\section{Travelling-wave modulator with arbitrary source and load impedance}

A travelling-wave phase modulator is a transmission line of length $L$ that runs beside an optical waveguide and changes its effective index. We derive the voltage that the light samples on its way through the device when the line is fed from a source of impedance $Z_g$ and ends in a load of impedance $Z_L$. The result is then applied to an open-ended silicon modulator driven by a CMOS inverter.

\subsection{Premises and conventions}

Voltages and currents are deviations from a static bias and are in a sinusoidal steady state at angular frequency $\omega=2\pi f>0$. A real signal is written $v(z,t)=\mathrm{Re}[V(z)e^{i\omega t}]$, so that a wave moving towards $+z$ has a phase that decreases with $z$. The source is at $z=0$, the load is at $z=L$, and the current $I$ in the signal conductor is counted positive towards $+z$. A prime marks a quantity per unit length, an asterisk marks a complex conjugate, and $c$ is the speed of light in vacuum. The premises are the following.

\begin{enumerate}
\item[(P1)] The electrodes form a uniform, linear line with a single mode. It has series resistance $R'\ge0$, series inductance $\mathcal{L}'>0$ and electrode capacitance $C_e'>0$. In parallel with $C_e'$ lies a junction branch: a slice of length $dz$ has the capacitance $C_j'\,dz>0$ in series with the resistance $\rho/dz\ge0$. No current flows along $z$ within this branch, and all five parameters are independent of frequency.

\item[(P2)] The source is a linear Th\'evenin generator with open-circuit amplitude $V_g$ and impedance $Z_g$. Both terminations are passive, $\mathrm{Re}\,Z_g\ge0$ and $\mathrm{Re}\,Z_L\ge0$, and an open end is the limit $Y_L=1/Z_L\to0$. At least one of $R'$ and $\mathrm{Re}\,Z_g$ is positive.

\item[(P3)] The light occupies one optical mode and travels from $z=0$ to $z=L$ without reflection. Its envelope varies slowly on the scale of the optical period and wavelength and moves at the group velocity $c/n_g$. The group index $n_g$ and the power attenuation coefficient $\alpha_o$ are independent of position, optical frequency and voltage.

\item[(P4)] The effective index changes by $\delta n(z,t)=\kappa\,v_j(z,t)$, where $v_j$ is the local voltage across the junction capacitance and $\kappa$ is a real constant. The light does not act back on the line.
\end{enumerate}

\subsection{Waves on the loaded line}

The current per unit length that enters the junction branch passes through its resistance and its capacitance in turn, so that $V-V_j=\rho\,i\omega C_j'V_j$. The junction voltage is therefore
\begin{equation}
V_j(z)=\frac{V(z)}{1+i\omega\tau_j},\qquad \tau_j=\rho\,C_j' .
\label{eq:tw-junction}
\end{equation}
Adding the current through $C_e'$ gives the shunt admittance, which together with the series impedance describes the line:
\begin{equation}
Z'=R'+i\omega\mathcal{L}',\qquad
Y'=i\omega C_e'+\frac{i\omega C_j'}{1+i\omega\tau_j}.
\label{eq:tw-ZY}
\end{equation}
Kirchhoff's voltage and current laws, applied to a slice whose length tends to zero, give the telegrapher's equations
\begin{equation}
\frac{dV}{dz}=-Z'I,\qquad \frac{dI}{dz}=-Y'V .
\label{eq:tw-telegraph}
\end{equation}
Differentiating the first and inserting the second yields $d^2V/dz^2=Z'Y'V$. We define the microwave propagation constant and the characteristic impedance by
\begin{equation}
\gamma=\alpha+i\beta=\sqrt{Z'Y'},\qquad Z_0=\frac{Z'}{\gamma}=\frac{\gamma}{Y'},
\label{eq:tw-gamma}
\end{equation}
with the principal square root. By Eq.~\eqref{eq:tw-ZY}, both $Z'$ and $Y'$ have a non-negative real part and a positive imaginary part, so their arguments lie in $(0,\pi/2]$. The argument of $\gamma$ is half the sum of these arguments, and that of $Z_0$ is half their difference. Hence $\alpha\ge0$, $\beta>0$ and $\mathrm{Re}\,Z_0>0$. The general solution of Eq.~\eqref{eq:tw-telegraph} is
\begin{equation}
V(z)=V_+e^{-\gamma z}+V_-e^{\gamma z},\qquad
I(z)=\frac{V_+e^{-\gamma z}-V_-e^{\gamma z}}{Z_0},
\label{eq:tw-general}
\end{equation}
where the current follows from $I=-(1/Z')\,dV/dz$. The amplitudes $V_+$ and $V_-$ of the forward and backward waves are both referred to $z=0$.

\subsection{Load and source conditions}

The two amplitudes are fixed by the two terminations,
\begin{equation}
V(L)=Z_LI(L),\qquad V(0)=V_g-Z_gI(0).
\label{eq:tw-bc}
\end{equation}
We introduce the reflection coefficients of the load and of the source,
\begin{equation}
\Gamma_L=\frac{Z_L-Z_0}{Z_L+Z_0},\qquad
\Gamma_s=\frac{Z_g-Z_0}{Z_g+Z_0}.
\label{eq:tw-reflections}
\end{equation}
Their denominators have positive real parts, because $\mathrm{Re}\,Z_0>0$ and the terminations are passive. An open end has $\Gamma_L=1$ and a short circuit has $\Gamma_L=-1$.

Inserting Eq.~\eqref{eq:tw-general} into the load condition, multiplying by $Z_0$ and collecting the two waves gives $(Z_L+Z_0)V_-e^{\gamma L}=(Z_L-Z_0)V_+e^{-\gamma L}$. Thus $V_-=\Gamma_Le^{-2\gamma L}V_+$, and the voltage along the line is
\begin{equation}
V(z)=V_+\left[e^{-\gamma z}+\Gamma_Le^{-2\gamma L}e^{\gamma z}\right].
\label{eq:tw-profile}
\end{equation}
With the abbreviation $q=\Gamma_Le^{-2\gamma L}$, the values at the input are $V(0)=V_+(1+q)$ and $I(0)=V_+(1-q)/Z_0$. The source condition, multiplied by $Z_0$, becomes
\begin{equation}
Z_0V_g=V_+\left[Z_0(1+q)+Z_g(1-q)\right]
=V_+(Z_0+Z_g)(1-\Gamma_sq).
\end{equation}
Solving for the forward amplitude gives
\begin{equation}
V_+=\frac{V_gZ_0}{(Z_0+Z_g)\left(1-\Gamma_L\Gamma_se^{-2\gamma L}\right)}.
\label{eq:tw-Vplus}
\end{equation}
The factor $Z_0/(Z_0+Z_g)$ is the voltage divider formed by the source and a line without a returning wave. The product $\Gamma_L\Gamma_se^{-2\gamma L}$ multiplies a wave on each round trip. When its modulus is below one, the remaining factor of Eq.~\eqref{eq:tw-Vplus} is the geometric series $\sum_{n\ge0}(\Gamma_L\Gamma_se^{-2\gamma L})^n$, the sum over all numbers of round trips.

The division that led to Eq.~\eqref{eq:tw-Vplus} requires $1-\Gamma_sq\ne0$, which we now prove. Equation~\eqref{eq:tw-telegraph} implies $d(VI^*)/dz=-Z'|I|^2-Y'^*|V|^2$. Integrating over the line, using the source condition and taking the real part gives the power balance
\begin{equation}
\begin{split}
\mathrm{Re}[V_gI^*(0)]={}&\mathrm{Re}\,Z_g\,|I(0)|^2+\mathrm{Re}[V(L)I^*(L)]\\
&+\int_0^L\left(R'|I|^2+\mathrm{Re}\,Y'\,|V|^2\right)dz .
\end{split}
\label{eq:tw-power}
\end{equation}
If $1-\Gamma_sq$ were zero, Eq.~\eqref{eq:tw-profile} with $V_+\ne0$ would solve the problem for $V_g=0$. The left side of Eq.~\eqref{eq:tw-power} would then vanish, and so would each term on the right, since none is negative. For $R'>0$ this forces $I=0$ along the whole line, and the second of Eqs.~\eqref{eq:tw-telegraph} gives $V=0$. For $\mathrm{Re}\,Z_g>0$ it forces $I(0)=0$ and hence $V(0)=0$, and a linear first-order system with zero initial values has the zero solution. Both cases contradict $V_+\ne0$, so the line voltage exists and is unique under (P1) and (P2).

\subsection{Phase accumulated by the light}

We write the optical field as $\mathrm{Re}[a(z,t)\,e^{i(\omega_ot-k_on_0z)}]$, where $\omega_o$ is the carrier frequency, $k_o=\omega_o/c$, and $n_0$ is the effective index at the bias point. An index change $\delta n$ adds $k_o\delta n$ to the optical propagation constant. Premises (P3) and (P4) are then expressed by the envelope equation
\begin{equation}
\frac{\partial a}{\partial z}+\frac{n_g}{c}\frac{\partial a}{\partial t}
=-\left[\frac{\alpha_o}{2}+ik_o\,\delta n(z,t)\right]a .
\label{eq:tw-envelope}
\end{equation}
Light that enters at time $t$ reaches the position $z$ at time $t+n_gz/c$. Along this path the left side of Eq.~\eqref{eq:tw-envelope} is the total derivative of $a(z,t+n_gz/c)$ with respect to $z$. The equation becomes an ordinary linear one, with the solution
\begin{equation}
a(L,t+\tau_o)=a(0,t)\,e^{-\alpha_oL/2}\,e^{-i\Phi(t)},\qquad
\tau_o=\frac{n_gL}{c},
\end{equation}
in which the phase lag caused by the signal is
\begin{equation}
\Phi(t)=k_o\kappa\int_0^Lv_j\!\left(z,\,t+\frac{n_gz}{c}\right)dz .
\label{eq:tw-phase}
\end{equation}
Throughout, the argument of $\Phi$ is the time of entry. For a sinusoidal signal the integrand is $\mathrm{Re}[V_j(z)e^{ibz}e^{i\omega t}]$, with
\begin{equation}
b=\frac{\omega n_g}{c}.
\end{equation}
The junction factor of Eq.~\eqref{eq:tw-junction} does not depend on $z$ and can be taken out of the integral. It follows that $\Phi(t)=\mathrm{Re}[\hat\Phi e^{i\omega t}]$, where
\begin{equation}
\hat\Phi=\frac{k_o\kappa L\,\bar V}{1+i\omega\tau_j},\qquad
\bar V=\frac1L\int_0^LV(z)\,e^{ibz}\,dz .
\label{eq:tw-average}
\end{equation}
The amplitude $\bar V$ is the voltage seen by the light: the line voltage averaged along the path of one point of the optical envelope.

To convert phase into power, let the waveguide be one arm of a Mach--Zehnder interferometer with balanced couplers and a continuous input. Let the other arm be undriven, with the same loss and a static phase lag of $\pi/2$. The output field is proportional to $(e^{-i\Phi}+e^{-i\pi/2})/2$, so the output power is
\begin{equation}
P=\frac{P_0}{2}\left(1+\sin\Phi\right),
\end{equation}
where $P_0$ is the power at constructive interference. To first order in $\Phi$, the modulated part of the power has the amplitude $P_0\hat\Phi/2$. For $|\hat\Phi|\ll1$ the power and the phase therefore share one frequency response.

\subsection{The travelling-wave response}

Inserting Eq.~\eqref{eq:tw-profile} into Eq.~\eqref{eq:tw-average} leaves two integrals of exponentials,
\begin{align}
\frac1L\int_0^Le^{-(\gamma-ib)z}\,dz&=\frac{1-e^{-(\gamma-ib)L}}{(\gamma-ib)L},\\
\frac1L\int_0^Le^{(\gamma+ib)z}\,dz&=\frac{e^{(\gamma+ib)L}-1}{(\gamma+ib)L}.
\end{align}
The first has the weight $V_+$ and the second the weight $V_+\Gamma_Le^{-2\gamma L}$. Their sum is the result:
\begin{equation}
\boxed{\;\bar V=V_+\left[\frac{1-e^{-(\gamma-ib)L}}{(\gamma-ib)L}
+\Gamma_Le^{-2\gamma L}\,\frac{e^{(\gamma+ib)L}-1}{(\gamma+ib)L}\right],\;}
\label{eq:tw-result}
\end{equation}
with $V_+$ from Eq.~\eqref{eq:tw-Vplus} and the reflection coefficients from Eq.~\eqref{eq:tw-reflections}. It holds under (P1)--(P4) for every length and every $\omega>0$. At $\gamma=ib$ the first fraction takes the value of its integral, which is one. We call $H=\bar V/V_g$ the travelling-wave response.

The roles of the two terms follow from the abbreviations
\begin{equation}
x=\gamma L,\qquad \theta=bL=\omega\tau_o,\qquad
F(w)=\int_0^1e^{-wu}\,du=\frac{1-e^{-w}}{w},
\end{equation}
with which the bracket of Eq.~\eqref{eq:tw-result} reads $F(x-i\theta)+\Gamma_Le^{-(x-i\theta)}F(x+i\theta)$. The forward term contains the difference $\beta-b$ of the two wavenumbers, and the backward term contains their sum. For $\mathrm{Re}\,w\ge0$ we have $|1-e^{-w}|\le2$ and hence $|F(w)|\le2/|w|$. The modulus of the backward term is thus at most $2|\Gamma_L|e^{-\alpha L}/[(\beta+b)L]$. Its contribution is averaged away as $(\beta+b)L$ grows at bounded $|\Gamma_L|$, even if the microwave and the light have equal velocities.

For a matched load, $Z_L=Z_0$, the backward term and the round-trip factor drop out, and $H=F(x-i\theta)\,Z_0/(Z_0+Z_g)$. With the microwave index $n_m=c\beta/\omega$ and the walk-off phase $\delta=(\beta-b)L=\omega L(n_m-n_g)/c$, the squared modulus of the forward term is
\begin{equation}
|F(x-i\theta)|^2=\frac{1-2e^{-\alpha L}\cos\delta+e^{-2\alpha L}}{(\alpha L)^2+\delta^2}.
\end{equation}
For $\alpha=0$ this reduces to $\sin^2(\delta/2)/(\delta/2)^2$, and for $\delta=0$ to $(1-e^{-\alpha L})^2/(\alpha L)^2$.

\subsection{A form that is regular at zero frequency}

For $R'>0$ the impedance $Z_0$ diverges as $\omega\to0$, so the static limit is taken from a form in which $Z_0$ does not appear. Let $Z=Z'L$ and $Y=Y'L$, so that $x^2=ZY$, and let $u=z/L$. For $Z_L\ne0$, the solution of Eq.~\eqref{eq:tw-telegraph} with $I(L)=Y_LV(L)$ is
\begin{align}
V&=V(L)\left[\cosh x(1-u)+ZY_L\,\frac{\sinh x(1-u)}{x}\right],\\
I&=V(L)\left[Y_L\cosh x(1-u)+Y\,\frac{\sinh x(1-u)}{x}\right],
\end{align}
where the hyperbolic functions have the argument $x(1-u)$. Differentiation confirms $dV/du=-ZI$ and $dI/du=-YV$, and setting $u=1$ confirms the load condition. The source condition gives $V_g=V(0)+Z_gI(0)=D\,V(L)$, with
\begin{equation}
D=(1+Z_gY_L)\cosh x+(ZY_L+Z_gY)\,\frac{\sinh x}{x}.
\label{eq:tw-D}
\end{equation}
Each of the two profiles in $V$ is a function $p(u)$ that obeys $d^2p/du^2=x^2p$. Two integrations by parts give, for any such function,
\begin{equation}
(x^2+\theta^2)\int_0^1p\,e^{i\theta u}\,du
=\left[\left(\frac{dp}{du}-i\theta p\right)e^{i\theta u}\right]_0^1 .
\end{equation}
Inserting the end values of the two profiles yields
\begin{align}
A&=\int_0^1\cosh[x(1-u)]\,e^{i\theta u}\,du
=\frac{x\sinh x+i\theta(\cosh x-e^{i\theta})}{x^2+\theta^2},
\label{eq:tw-A}\\
B&=\int_0^1\frac{\sinh[x(1-u)]}{x}\,e^{i\theta u}\,du
=\frac{\cosh x-e^{i\theta}+i\theta\,(\sinh x)/x}{x^2+\theta^2}.
\end{align}
Because the line voltage is unique, the response of Eq.~\eqref{eq:tw-result} equals
\begin{equation}
H=\frac{A+ZY_LB}{D}.
\label{eq:tw-regular}
\end{equation}
The functions $A$, $B$ and $D$ are even in $x$, so $H$ is independent of the sign chosen for the root in Eq.~\eqref{eq:tw-gamma}.

We denote the totals for the whole line by $R=R'L$, $\mathcal{L}=\mathcal{L}'L$, $C_e=C_e'L$ and $C=(C_e'+C_j')L$. As $\omega\to0$, the quantities $Y$, $x$ and $\theta$ tend to zero and $Z$ tends to $R$, while the integrals give $A\to1$ and $B\to1/2$. If the terminations tend to resistances $R_g$ and $R_L$, the static response is
\begin{equation}
H(0)=\frac{R_L+R/2}{R_L+R_g+R}.
\label{eq:tw-static}
\end{equation}
This is the voltage at the midpoint of a resistive divider. It equals one for an open end, and one half for $R_L=R_g$.

\subsection{The open-ended line}

For $Y_L=0$, Eqs.~\eqref{eq:tw-D} and \eqref{eq:tw-regular} reduce to
\begin{equation}
H=\frac{A}{\cosh x+Z_gY\,(\sinh x)/x}.
\label{eq:tw-open}
\end{equation}
To isolate the effect of the reflections, take first a lossless line, $R'=\rho=0$, and a resistive source, $Z_g=R_g>0$. The characteristic impedance is then $Z_c=\sqrt{\mathcal{L}/C}$, the microwave transit time is $\tau_m=\sqrt{\mathcal{L}C}$, and $x=i\varphi$ with $\varphi=\omega\tau_m$. With $r=R_g/Z_c$ we have $Z_gY=ir\varphi$, so the denominator becomes $\cos\varphi+ir\sin\varphi$. Separating the real and imaginary parts of Eq.~\eqref{eq:tw-A} gives
\begin{equation}
|H|^2=\frac{(\theta\sin\theta-\varphi\sin\varphi)^2+\theta^2(\cos\varphi-\cos\theta)^2}
{(\theta^2-\varphi^2)^2\,(\cos^2\varphi+r^2\sin^2\varphi)}.
\end{equation}
At low frequency, expansion of the integrand in Eq.~\eqref{eq:tw-A} yields $A=1+i\theta/2-(\varphi^2+\theta^2)/6+O(\omega^3)$. Hence $|A|^2=1-\varphi^2/3-\theta^2/12$ to second order, while the squared modulus of the denominator is $1+(r^2-1)\varphi^2$ to the same order. Since $r\tau_m=R_gC$ and $|H|^2$ is even in $\omega$, their ratio is
\begin{equation}
|H|^2=1-\omega^2\left[(R_gC)^2-\frac23\,\tau_m^2+\frac{1}{12}\,\tau_o^2\right]+O(\omega^4).
\end{equation}
The inductance, which enters through $\tau_m$, opposes the roll-off caused by charging the capacitance and by the optical transit time. The response initially rises above its static value if $r^2<2/3-n_g^2/(12n_m^2)$.

If the velocities are also matched, $\theta=\varphi$, writing the cosine in the integrand of $A$ as two exponentials gives $A=[e^{i\varphi}+(\sin\varphi)/\varphi]/2$. The response is then
\begin{equation}
|H|^2=\frac{1+(\sin2\varphi)/\varphi+(\sin^2\varphi)/\varphi^2}
{4\,(\cos^2\varphi+r^2\sin^2\varphi)}.
\label{eq:tw-matched}
\end{equation}
At the quarter-wave frequency, $\varphi=\pi/2$, it has the modulus $|H|=\sqrt{1+4/\pi^2}/(2r)$, which grows as the source resistance is lowered. For a matched source, $r=1$, the modulus falls from one at zero frequency towards one half at high frequency, where the backward term has been averaged away. In that case Eq.~\eqref{eq:tw-matched} decreases monotonically on $0<\varphi<\pi/2$ and passes through $|H|^2=1/2$ at $\varphi=1.28$. A lumped capacitance $C$ charged through $R_g=Z_c$ reaches the same level at $\omega R_gC=\varphi=1$, so the distributed line has 1.28 times its bandwidth.

\subsection{Drive by an inverter}

We now restore the losses and represent the inverter by a linear model: an ideal source $V_d$ behind an output resistance $R_d>0$, with a capacitance $C_d$ from the output node to ground. By Th\'evenin's theorem this circuit has
\begin{equation}
V_g=\frac{V_d}{1+i\omega R_dC_d},\qquad
Z_g=\frac{R_d}{1+i\omega R_dC_d},
\end{equation}
and $\mathrm{Re}\,Z_g>0$, as (P2) allows. Combining this with Eq.~\eqref{eq:tw-average} gives the response from the drive to the optical phase,
\begin{equation}
M(\omega)=\frac{\hat\Phi}{k_o\kappa L\,V_d}
=\frac{H}{(1+i\omega\tau_j)(1+i\omega R_dC_d)}.
\label{eq:tw-M}
\end{equation}
We define the bandwidth $f_b$ as the lowest frequency at which $|M/M(0)|^2=1/2$.

For the open end, $Y=i\omega C$ and $x^2=i\omega RC$ to first order in $\omega$. To that order the numerator of Eq.~\eqref{eq:tw-open} is $1+x^2/6+i\theta/2$ and its denominator is $1+x^2/2+i\omega R_dC$. Including the two remaining factors of Eq.~\eqref{eq:tw-M}, we obtain
\begin{equation}
\begin{split}
M&=1-i\omega\left(T-\frac{\tau_o}{2}\right)+O(\omega^2),\\
T&=R_d(C+C_d)+\frac{RC}{3}+\tau_j .
\end{split}
\label{eq:tw-delay}
\end{equation}
Light that enters at time $t$ passes the midpoint at $t+\tau_o/2$, so $T$ is the low-frequency delay between the drive and the phase, referred to that passage. The electrode resistance contributes with the weight one third, and the inductance does not contribute at this order.

The lumped description of the open line is the limit $x\to0$, $\theta\to0$ at fixed $Y$, in which $H=1/(1+Z_gY)$. Inserting this into Eq.~\eqref{eq:tw-M} and multiplying out with Eq.~\eqref{eq:tw-ZY} gives
\begin{equation}
\frac{1}{M_{\mathrm{lump}}}=1+i\omega\left[\tau_j+R_d(C+C_d)\right]
-\omega^2\tau_jR_d(C_e+C_d).
\label{eq:tw-lumped}
\end{equation}

\subsection{Numerical illustration}

Consider an open-ended silicon modulator of length $L=1$~mm. Its junction is modelled as a parallel-plate capacitor with an assumed height $h=220$~nm and an assumed depletion width $W=100$~nm, so that $C_j'=\varepsilon_r\varepsilon_0h/W$, where $\varepsilon_0$ is the vacuum permittivity. For $\varepsilon_r$ we take the static dielectric constant of silicon at 300~K, 11.7 (compiled value, Ioffe Institute), which gives $C_j'=0.228$~pF/mm. The other parameters of the device are assumed: $R'=5~\Omega$/mm, $\mathcal{L}'=0.5$~nH/mm, $C_e'=0.08$~pF/mm, $\rho=8~\Omega$\,mm and $n_g=4$. For the inverter we assume $R_d=25~\Omega$ and $C_d=50$~fF. All results below are those of this model.

These inputs give $C=0.308$~pF, $\tau_j=1.82$~ps and $\tau_o=13.3$~ps. The lossless line with the same inductance and capacitance has $Z_c=40.3~\Omega$ and $\tau_m=12.4$~ps. Table~\ref{tab:tw-terms} lists the parts of Eq.~\eqref{eq:tw-result} for the lossy line at $f=20$~GHz, where $\theta=1.68$.

\begin{table}[ht]
\centering
\caption{Parts of the response of the open-ended model at 20~GHz, for $R_d=25~\Omega$ and $\Gamma_L=1$. The forward and backward terms are the two summands in the bracket of Eq.~\eqref{eq:tw-result}.}
\label{tab:tw-terms}
\begin{tabular}{lrr}
\hline
Quantity & Real part & Imaginary part\\
\hline
$\gamma L$ & $0.189$ & $1.532$\\
$Z_0$ ($\Omega$) & $40.8$ & $1.8$\\
$Z_g$ ($\Omega$) & $24.4$ & $-3.8$\\
$\Gamma_s$ & $-0.249$ & $-0.094$\\
$V_+/V_g$ & $0.736$ & $0.124$\\
Forward term & $0.908$ & $0.064$\\
Backward term & $0.081$ & $-0.464$\\
$H$ & $0.778$ & $-0.171$\\
\hline
\end{tabular}
\end{table}

Both $|\gamma L|$ and $\theta$ exceed one at this frequency, so the device is outside the lumped limit. The forward term has the modulus 0.911 and the backward term the smaller modulus 0.471, whereas both tend to one at zero frequency. The round trips raise $|V_+|$ above the value set by the input divider by a factor of 1.19. The outcome is $|H|=0.797$, which the junction and driver factors of Eq.~\eqref{eq:tw-M} reduce to $|M|=0.767$.

Solving $|M|^2=1/2$ with Eqs.~\eqref{eq:tw-Vplus}, \eqref{eq:tw-result} and \eqref{eq:tw-M} gives $f_b=22.1$~GHz. The lumped form, Eq.~\eqref{eq:tw-lumped}, gives 15.6~GHz, which is lower by 30\%. Table~\ref{tab:tw-drivers} repeats the calculation for three further assumed output resistances at the same $C_d$.

\begin{table}[ht]
\centering
\caption{Delay $T$ of Eq.~\eqref{eq:tw-delay}, response at 20~GHz and bandwidth of the open-ended model.}
\label{tab:tw-drivers}
\begin{tabular}{rrrrr}
\hline
$R_d$ ($\Omega$) & $T$ (ps) & $|M|$ & $f_b$ (GHz) & lumped $f_b$ (GHz)\\
\hline
10 & 5.92 & 1.42 & 28.2 & 32.0\\
25 & 11.3 & 0.767 & 22.1 & 15.6\\
50 & 20.2 & 0.434 & 9.27 & 8.32\\
100 & 38.1 & 0.232 & 4.39 & 4.30\\
\hline
\end{tabular}
\end{table}

The bandwidth falls from each row to the next. For the largest resistance the lumped and distributed bandwidths differ by 2.1\%. For the smallest resistance the response at 20~GHz exceeds its static value, and the lumped form overestimates the bandwidth. The lumped bandwidth is therefore neither an upper nor a lower bound on the distributed one.

The frequency $f$ is varied in the figure, which compares $|M|$ of the open-ended line, Eq.~\eqref{eq:tw-M}, with the lumped form, Eq.~\eqref{eq:tw-lumped}, for three output resistances at $L=1$~mm and $C_d=50$~fF. For $R_d=10~\Omega$ the distributed response has a peak that the lumped form lacks, but then falls steeply and reaches the level $1/\sqrt2$ first. For $R_d=25~\Omega$ it stays above that level to a higher frequency than the lumped form, and for $R_d=100~\Omega$ the two curves cross it almost together.

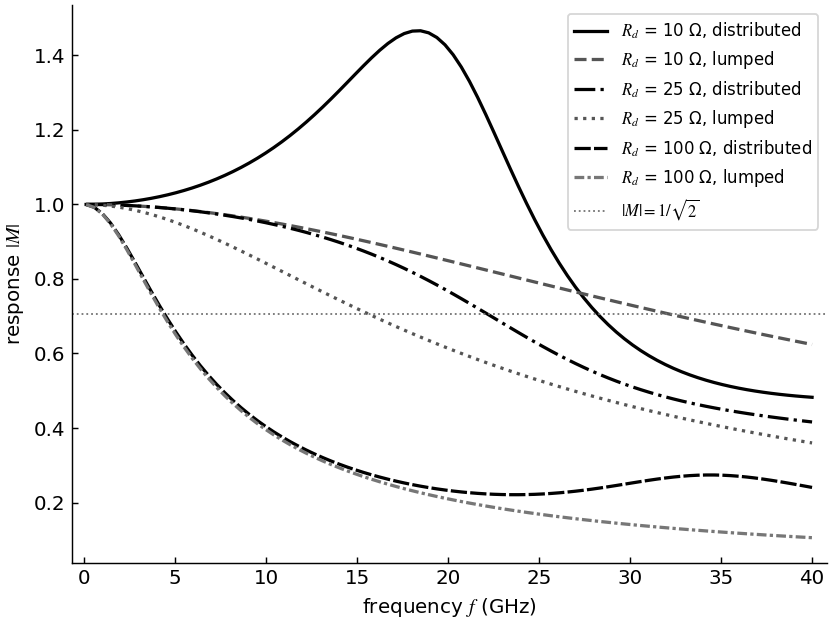

Finally, keep $R_d=25~\Omega$ and close the same line with an assumed load $R_L=40~\Omega$. By Eq.~\eqref{eq:tw-static} the static response drops from one to 0.607, and by Eq.~\eqref{eq:tw-result} the bandwidth rises to 40.9~GHz. At 22.1~GHz, where the open line has $|M|=1/\sqrt2$, the terminated line has the smaller value $|M|=0.532$. In this model the resistive load gives the wider band, while the open end gives the larger phase swing per volt of drive, both at zero frequency and at its own band edge.